# The Sturmian expansion of the radial Coulomb Green's function

**1. What is being inverted.** Atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, hold until the last comment: lengths are in Bohr radii $a_0$ and energies in hartrees $E_h$. A nonrelativistic electron without spin moves in the field of a fixed point charge $Z>0$. A wave function of angular momentum $l$ is written as $u(r)/r$ times a normalised spherical harmonic. The reduced radial functions are taken real, with scalar product $\langle g|f\rangle=\int_0^\infty gf\,dr$, and their Hamiltonian is

$$H_l=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac Zr .$$

It is self-adjoint, acting on functions that vanish at the origin and have finite kinetic energy. Its continuous spectrum is the half-line of non-negative energies. We fix

$$E=-\tfrac12k^2,\qquad k>0,$$

and require that $E$ is not an eigenvalue. Then $(H_l-E)u=f$ has a unique square-integrable solution for each square-integrable $f$. The Green's function is the kernel in $u(r)=\int_0^\infty G_l(r,r';E)f(r')\,dr'$, so its sign is that of $(H_l-E)^{-1}$.

**2. Which quantity is the eigenvalue.** Keep the energy fixed and ask for which strengths of the Coulomb attraction a bound state has that energy. With the strength written as $\nu k$, the question reads

$$\left[-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}+\frac{k^2}{2}\right]S=\frac{\nu k}{r}\,S. \tag{1}$$

Put $x=2kr$ and $S=x^{l+1}e^{-x/2}L(x)$. Equation (1) becomes Laguerre's equation,

$$xL''+(2l+2-x)L'+(\nu-l-1)L=0 .$$

For $\nu=n=l+1,l+2,\dots$ it is solved by the polynomial $L_m^{2l+1}(x)$ of degree $m=n-l-1$. The convention for these polynomials is fixed by their generating function,

$$\sum_{m=0}^\infty L_m^a(x)\,t^m=(1-t)^{-a-1}\exp\left(-\frac{xt}{1-t}\right),\qquad |t|<1. \tag{2}$$

The Coulomb Sturmians are the resulting functions

$$S_{nl}(r)=\sqrt{\frac{(n-l-1)!}{(n+l)!}}\;(2kr)^{l+1}e^{-kr}L_{n-l-1}^{2l+1}(2kr). \tag{3}$$

They share one exponential $e^{-kr}$, and at given $k$ they do not contain $Z$. Subtracting $ZS_{nl}/r$ from both sides of (1) gives the relation on which the expansion rests:

$$(H_l-E)\,S_{nl}=\frac{nk-Z}{r}\,S_{nl}. \tag{4}$$

**3. Where the weight $1/r$ comes from.** Multiply (1) for $S_{nl}$ by $S_{n'l}$, subtract the same expression with $n$ and $n'$ exchanged, and integrate. The left sides cancel after integration by parts, because the functions vanish at both ends. What remains is $(n-n')k\int S_{nl}S_{n'l}\,dr/r=0$. The weight is thus the factor that multiplies the eigenvalue in (1).

Since $dr/r=dx/x$, the norm follows from the Laguerre integral

$$\int_0^\infty x^ae^{-x}\,[L_m^a(x)]^2\,dx=\frac{(m+a)!}{m!}$$

with $a=2l+1$. The square root in (3) cancels this value, and

$$\int_0^\infty S_{nl}(r)\,S_{n'l}(r)\,\frac{dr}{r}=\delta_{nn'} . \tag{5}$$

**4. Why no continuum has to be added.** Write any function with $\int\varphi^2\,dr/r<\infty$ as $\varphi=x^{l+1}e^{-x/2}p(x)$. Then

$$\int_0^\infty\varphi^2\,\frac{dr}{r}=\int_0^\infty x^{2l+1}e^{-x}\,p(x)^2\,dx .$$

The substitution preserves norms and carries the Sturmians into the normalised Laguerre polynomials. By the completeness theorem for those polynomials, they are an orthonormal basis for the weight on the right. Hence, for each single value of $k$, the countable set $S_{nl}$ with $n>l$ is a complete orthonormal basis for the weight $1/r$.

**5. The coefficients, without differentiating a series.** The solution $u$ of $(H_l-E)u=f$ must first be shown to lie in the weighted space. It vanishes at the origin and has finite kinetic energy, so Hardy's inequality gives $\int u^2\,dr/r^2\le4\int u'^2\,dr<\infty$. The Cauchy–Schwarz inequality, applied to $u$ and $u/r$, then makes $\int u^2\,dr/r$ finite. By comment 4,

$$u=\sum_{n>l}a_nS_{nl},\qquad a_n=\int_0^\infty S_{nl}\,u\,\frac{dr}{r}.$$

Now take the ordinary, unweighted scalar product of the equation with $S_{nl}$. Self-adjointness moves $H_l-E$ onto the Sturmian, and (4) supplies the weight:

$$f_n\equiv\int_0^\infty S_{nl}\,f\,dr=\int_0^\infty u\,(H_l-E)S_{nl}\,dr=(nk-Z)\,a_n. \tag{6}$$

No factor $nk-Z$ vanishes, since by (4) that would make $E$ an eigenvalue. So $a_n=f_n/(nk-Z)$, and inserting this in the expansion of $u$ identifies the kernel:

$$\boxed{\,G_l\!\left(r,r';-\tfrac12k^2\right)=\sum_{n=l+1}^\infty\frac{S_{nl}(r)\,S_{nl}(r')}{nk-Z}\,} \tag{7}$$

The weight is absent from (7) because it has been used up in (6): the overlaps $f_n$ are plain integrals over $dr$.

**6. In what sense the sum converges.** Equation (7) means that the sum, applied term by term to $f$, converges to $u$ in the weighted norm. For matrix elements, let $f$ and $g$ be square-integrable with $\int rf^2\,dr$ and $\int rg^2\,dr$ finite. The numbers $g_n=\langle S_{nl}|g\rangle$ are the expansion coefficients of $rg$ in the weighted space, and $\langle g|u\rangle$ is the weighted scalar product of $rg$ with $u$. Parseval's theorem gives

$$\langle g|(H_l-E)^{-1}|f\rangle=\sum_{n>l}\frac{g_nf_n}{nk-Z},\qquad \sum_{n>l}f_n^2=\int_0^\infty rf^2\,dr. \tag{8}$$

The first series converges absolutely, because both sequences are square-summable and the denominators stay away from zero.

**7. Where the bound states are.** With $f=0$, equation (6) allows a nonzero solution if and only if $nk=Z$ for some $n>l$. The negative eigenvalues are therefore $E_n=-Z^2/2n^2$, and each makes one denominator of (7) vanish. Since $dk/dE=-1/k$, near that energy

$$nk-Z=\frac{n^2}{Z}\,(E_n-E)+O\big((E_n-E)^2\big).$$

By the spectral theorem the pole term of the Green's function is $u_{nl}(r)u_{nl}(r')/(E_n-E)$, with $u_{nl}$ the normalised eigenfunction. Comparison gives, up to a sign that we choose positive,

$$u_{nl}=\frac{\sqrt Z}{n}\,S_{nl}\Big|_{k=Z/n}. \tag{9}$$

For $Z=1$, $n=1$, $l=0$ this is the hydrogen ground state, $u_{10}=2re^{-r}$ with $E_1=-\tfrac12$.

**8. Why the polarizability needs two Green's functions.** From here on $Z=1$ and the atom is in its ground state $\psi_0$. A uniform field $\mathcal E\cos\omega t$ along $z$ adds $\mathcal Ez\cos\omega t$ to the atomic Hamiltonian $H$. We work in the electric-dipole approximation, to first order in $\mathcal E$ and without damping, and seek the periodic response

$$\psi=e^{-iE_1t}\left[\psi_0+\tfrac12\mathcal E\left(\chi_+e^{-i\omega t}+\chi_-e^{i\omega t}\right)\right].$$

Matching the two time factors in the Schrödinger equation gives $(H-E_1\mp\omega)\chi_\pm=-z\psi_0$. The electron's dipole operator is $-z$, and its first-order expectation value is $-\mathcal E\cos\omega t\,\langle z\psi_0|\chi_++\chi_-\rangle$. Writing this as $\alpha(\omega)\,\mathcal E\cos\omega t$ defines the polarizability:

$$\alpha(\omega)=T(\omega)+T(-\omega),\qquad T(\omega)=\langle z\psi_0|(H-E_1-\omega)^{-1}|z\psi_0\rangle .$$

Because $\cos\theta\,Y_{00}=Y_{10}/\sqrt3$, the source $z\psi_0$ is a pure $l=1$ function, with reduced radial part $f/\sqrt3$, where $f=ru_{10}=2r^2e^{-r}$. The energy $E_1+\omega$ equals $-k^2/2$ for $k=\sqrt{1-2\omega}$. Equation (8) then gives

$$T(\omega)=\frac13\sum_{n=2}^\infty\frac{f_n^2}{nk-1},\qquad k=\sqrt{1-2\omega}. \tag{10}$$

The premises of comment 1 hold for both signs of the frequency when $|\omega|<\tfrac12$ and $|\omega|$ differs from each resonance $\omega_n=\tfrac12(1-1/n^2)$, $n\ge2$.

**9. All the overlaps from one integral.** For $l=1$ we have $m=n-2$, and the square root in (3) is $[n(n^2-1)]^{-1/2}$. Leave that factor aside, multiply the remaining overlap by $t^m$, and sum with (2) for small $|t|$. The integral left over is of the form $\int r^4e^{-sr}dr=24/s^5$:

$$\frac{8k^2}{(1-t)^4}\int_0^\infty r^4\exp\left[-\left(1+k+\frac{2kt}{1-t}\right)r\right]dr=\frac{192\,k^2}{(1+k)^5}\,\frac{1-t}{(1-qt)^5},$$

where

$$q=\frac{1-k}{1+k}.$$

By the binomial series, the coefficient of $t^m$ in $(1-t)(1-qt)^{-5}$ is

$$\binom{m+4}{4}q^m-\binom{m+3}{4}q^{m-1}=\frac{n(n^2-1)}{24}\,q^{n-3}\,\big[(m+4)q-m\big].$$

The bracket equals $2(2-nk)/(1+k)$. Restoring the normalisation gives

$$f_n=\frac{16k^2}{(1+k)^6}\sqrt{n(n^2-1)}\;q^{\,n-3}\,(2-nk). \tag{11}$$

The negative power of $q$ at $n=2$ causes no singularity, since $(2-2k)/q=2(1+k)$. At $n=3$ the factor $q^0$ is read as 1. Substitution in (10) gives

$$T(\omega)=\sum_{n=2}^\infty T_n,\qquad T_n=\frac{2^8k^4}{3(1+k)^{12}}\;n(n^2-1)\,q^{2n-6}\,\frac{(2-nk)^2}{nk-1}. \tag{12}$$

For $q\ne0$ the ratio of successive terms tends to $q^2$. This is below 1 for every $k>0$, so the series converges geometrically throughout the stated range.

**10. Why the static sum stops.** At $\omega=0$ we have $k=1$ and $q=0$, and all overlaps with $n\ge4$ vanish. The reason is that $rf=2r^3e^{-r}$ is $r^2e^{-r}$ times a polynomial of first degree, so it is a combination of the first two Sturmians. Equation (11) gives $f_2=\sqrt6$ and $f_3=-\sqrt6/2$. Their squares add to $15/2=\int rf^2dr$, as (8) requires, and

$$\alpha(0)=\frac23\left(\frac61+\frac{3/2}{2}\right)=\frac92 .$$

**11. Those two terms contain the continuum.** The part of $\alpha(0)$ due to the true bound states can be separated for comparison. By (9), the dipole matrix element between $1s$ and $np$ is $z_n=f_n/(\sqrt3\,n)$, with $f_n$ now evaluated at $k=1/n$. Equation (11) gives

$$z_n^2=\frac{2^8\,n^7(n-1)^{2n-5}}{3\,(n+1)^{2n+5}},\qquad \alpha_{\rm bound}=\sum_{n=2}^\infty\frac{2z_n^2}{\omega_n}=\frac{2^{10}}{3}\sum_{n=2}^\infty\frac{n^9(n-1)^{2n-6}}{(n+1)^{2n+6}} .$$

These terms fall as $n^{-3}$, and their sum is 3.66. The remaining 18.6 percent of $9/2$ comes from the continuous spectrum of $H_1$. The two Sturmian terms of comment 10 thus account for all the bound $p$ states and the whole $p$ continuum together.

**12. How the hypergeometric function arises.** Take $\omega\neq0$ and put $y=q^2$. Polynomial division splits the last factor of (12):

$$\frac{(2-nk)^2}{nk-1}=nk-3+\frac1{nk-1}.$$

With the rising factorial $(a)_m=a(a+1)\cdots(a+m-1)$, we have $n(n^2-1)=6\,(4)_m/m!$. The relations $1-y=4k/(1+k)^2$ and $1-k^2=2\omega$ reduce the prefactor, and (12) becomes

$$T(\omega)=\frac{(1-y)^4}{2\omega^2}\sum_{m=0}^\infty\frac{(4)_m}{m!}\,y^m\left[(m+2)k-3+\frac{1}{(m+2)k-1}\right].$$

The polynomial part needs the binomial series and the result of applying $2+y\,d/dy$ to it:

$$\sum_{m=0}^\infty\frac{(4)_m}{m!}y^m=\frac1{(1-y)^4},\qquad \sum_{m=0}^\infty(m+2)\frac{(4)_m}{m!}y^m=\frac{2(1+y)}{(1-y)^5}.$$

Since $2k(1+y)/(1-y)=1+k^2$, this part contributes $(k^2-2)/2\omega^2=-1/(2\omega^2)-1/\omega$ to $T$.

For the last part put $b=2-1/k$, so that the denominator is $k(m+b)$. It does not vanish, because the resonances are excluded. The identity $(b)_m/(b+1)_m=b/(m+b)$ turns the sum into Gauss's series:

$$\sum_{m=0}^\infty\frac{(4)_m}{m!}\frac{y^m}{k(m+b)}=\frac1{kb}\sum_{m=0}^\infty\frac{(4)_m(b)_m}{(b+1)_m}\frac{y^m}{m!}=\frac{{}_2F_1(4,b;b+1;y)}{2k-1}.$$

Collecting the parts,

$$T(\omega)=\frac{\Phi(k)-\tfrac12}{\omega^2}-\frac1\omega,\qquad \Phi(k)=\frac{2^7k^4}{(1+k)^8(2k-1)}\;{}_2F_1\!\left(4,\,2-\frac1k;\,3-\frac1k;\,q^2\right).$$

The term $-1/\omega$ cancels between $T(\omega)$ and $T(-\omega)$, which leaves

$$\boxed{\,\alpha(\omega)=\frac{\Phi(k_+)+\Phi(k_-)-1}{\omega^2},\qquad k_\pm=\sqrt{1\mp2\omega}\,} \tag{13}$$

Each $\Phi$ is evaluated with its own $q$. As $\Phi(1)=\tfrac12$, the numerator vanishes at $\omega=0$. It is also even and analytic there, so the singularity of (13) at zero frequency is removable.

**13. Three terms fix the coefficient of $\omega^2$.** In a small complex disc about $\omega=0$ we have $|q|\le\tfrac12$ and $|nk-1|\ge\tfrac12$ for all $n\ge2$. The series (12) converges uniformly there, and by Weierstrass's theorem it may be expanded term by term. Since $q=\omega/2+O(\omega^2)$, the term $T_n$ with $n\ge3$ starts at order $\omega^{2n-6}$. Through second order we therefore need

$$T_2=\frac{2^{11}k^4}{(1+k)^{10}(2k-1)},\qquad T_3=\frac{2^{11}k^4(3k-2)^2}{(1+k)^{12}(3k-1)},$$

$$T_4=\frac{5\cdot2^{12}\,k^4(1-k)^2(2k-1)^2}{(1+k)^{14}(4k-1)} .$$

Write $k=1-\delta$ and expand the logarithm of each factor of $T_2$ and $T_3$. Up to terms of order $\delta^3$,

$$\ln\frac{T_2}{2}=3\delta+\frac54\delta^2,\qquad \ln(4T_3)=-\frac52\delta-\frac{67}{8}\delta^2,\qquad T_4=\frac5{12}\delta^2 .$$

Inserting $\delta=\omega+\tfrac12\omega^2+O(\omega^3)$ and exponentiating gives, to second order,

$$T_2=2+6\omega+\frac{29}{2}\omega^2,\qquad T_3=\frac14-\frac58\omega-\frac{13}{8}\omega^2,\qquad T_4=\frac5{12}\omega^2 .$$

Their sum is $T=\frac94+\frac{43}{8}\omega+\frac{319}{24}\omega^2+O(\omega^3)$. Adding $T(-\omega)$ removes the odd powers:

$$\boxed{\,\alpha(\omega)=\frac92+\frac{319}{12}\,\omega^2+O(\omega^4)\,} \tag{14}$$

**14. The same coefficients without any sum.** The $l=1$ spectrum begins at $\omega_2=3/8$ above $E_1$. For $|\omega|<3/8$ the resolvent can therefore be expanded as $G+\omega G^2+\omega^2G^3+\cdots$, where $G=(H_1-E_1)^{-1}$ acts on $l=1$ functions. Define $v_1=Gf$ and $v_2=Gv_1$. Direct differentiation gives

$$\left(H_1+\tfrac12\right)r^je^{-r}=\left[\left(1-\tfrac12j(j-1)\right)r^{j-2}+(j-1)\,r^{j-1}\right]e^{-r},$$

and matching powers of $r$ yields

$$v_1=(2r^2+r^3)\,e^{-r},\qquad v_2=\left(\tfrac{11}{3}r^2+\tfrac{11}{6}r^3+\tfrac13r^4\right)e^{-r}.$$

Because $G$ is symmetric, the first three coefficients of $3T$ are $\langle f|v_1\rangle=27/4$, $\langle v_1|v_1\rangle=129/8$ and $\langle v_1|v_2\rangle=319/8$. Divided by 3, they reproduce those of comment 13.

**15. What the remainder can amount to.** Let $d\rho(\Delta)\ge0$ be the spectral measure of $z\psi_0$ in the excitation energy $\Delta$, bound and continuous parts included. It lies in $\Delta\ge3/8$. For $|\omega|<3/8$ the spectral theorem and the geometric series give

$$\alpha(\omega)=\int\frac{2\Delta\,d\rho}{\Delta^2-\omega^2}=\sum_{j=0}^\infty s_j\,\omega^{2j},\qquad s_j=\int\frac{2\Delta\,d\rho}{\Delta^{2j+2}} .$$

The measure $2\Delta\,d\rho$ is by definition the distribution of oscillator strength. Equation (14) thus states two sum rules: its moments of order $-2$ and $-4$ are $s_0=9/2$ and $s_1=319/12$.

Every $s_j$ is positive, so $\alpha$ rises with frequency between zero and the first resonance. The lower limit on $\Delta$ also gives $s_{j+1}\le(8/3)^2s_j$. Summing this geometric bound over the omitted terms,

$$0<\alpha(\omega)-\frac92-\frac{319}{12}\omega^2\le\frac{319}{12}\,\omega^2\,\frac{\xi}{1-\xi},\qquad \xi=\left(\frac{8\omega}{3}\right)^2, \tag{15}$$

for $0<\omega<3/8$.

The polarizability $\alpha(\omega)$ of the ground state, with $Z=1$, is plotted against frequency below the first resonance $\omega_2=3/8$. The exact result (13) rises from $9/2$ and stays between the two terms of (14), which fall ever further short as the resonance approaches, and the upper bound from (15). The Sturmian terms $n=2,3,4$ of (12), taken at both signs of the frequency and left unexpanded, keep the pole at $\omega_2$ and can hardly be told from the exact curve.

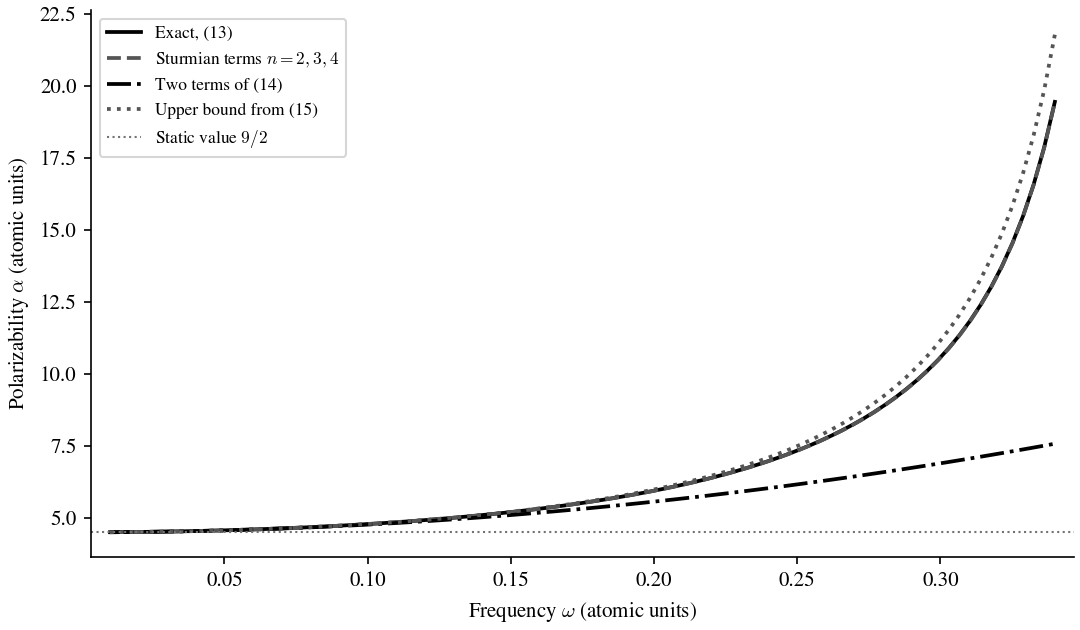

**16. Refractivity and dispersion of atomic hydrogen in the visible.** Model a process gas of atomic hydrogen as an ideal gas of independent ground-state atoms, each responding to the macroscopic field with the polarizability (13). In SI units the number density at pressure $p$ and temperature $T_g$ is $N=p/k_BT_g$, and the polarizability is $4\pi\varepsilon_0a_0^3\,\alpha$. The refractive index $\eta$ then obeys $\eta^2=1+4\pi Na_0^3\alpha$. To first order in the density, at vacuum wavelength $\lambda$,

$$\eta-1=2\pi Na_0^3\,\alpha(\omega),\qquad \omega=\frac{hc}{\lambda E_h}. \tag{16}$$

Inserting (14) gives Cauchy's dispersion formula with both constants determined:

$$\eta-1=A\left(1+\frac{B}{\lambda^2}+O(\lambda^{-4})\right),\qquad A=9\pi Na_0^3,\qquad B=\frac{319}{54}\left(\frac{hc}{E_h}\right)^2 .$$

Take $p$ = 100 Pa and $T_g$ = 500 K. Then $N$ = 1.45 × 10²² m⁻³, $A$ = 6.07 × 10⁻⁸ and $B$ = 1.23 × 10⁴ nm². In the table, $\omega$ and $\alpha$ are in atomic units, and the refractivity comes from (13) and (16). All four frequencies lie below $3/8$, so (15) applies.

| $\lambda$ (nm) | $\omega$ | $\alpha$ from (13) | Two terms of (14) | Difference | Bound (15) | $\eta-1$ |
|---|---|---|---|---|---|---|
| 400 | 0.1139 | 4.8767 | 4.8449 | 0.0318 | 0.0351 | 6.577 × 10⁻⁸ |
| 500 | 0.09113 | 4.7333 | 4.7208 | 0.0126 | 0.0139 | 6.384 × 10⁻⁸ |
| 600 | 0.07594 | 4.6593 | 4.6533 | 0.0060 | 0.0066 | 6.284 × 10⁻⁸ |
| 700 | 0.06509 | 4.6158 | 4.6126 | 0.0032 | 0.0035 | 6.226 × 10⁻⁸ |

At 400 nm the limiting ratio $q^2$ of the Sturmian series is 0.00417 for $k_+$ and 0.00263 for $k_-$. The terms $n=2,3,4$ of (12), taken at both signs of the frequency, already give $\alpha$ = 4.8766, which is short of (13) by 1.3 × 10⁻⁴. The two-term Cauchy formula falls short at the same wavelength by 0.65 percent.

The dispersion of the model gas is normal, as comment 15 requires: its refractivity at 400 nm exceeds that at 700 nm by 5.65 percent, a ratio that by (16) is independent of pressure and temperature.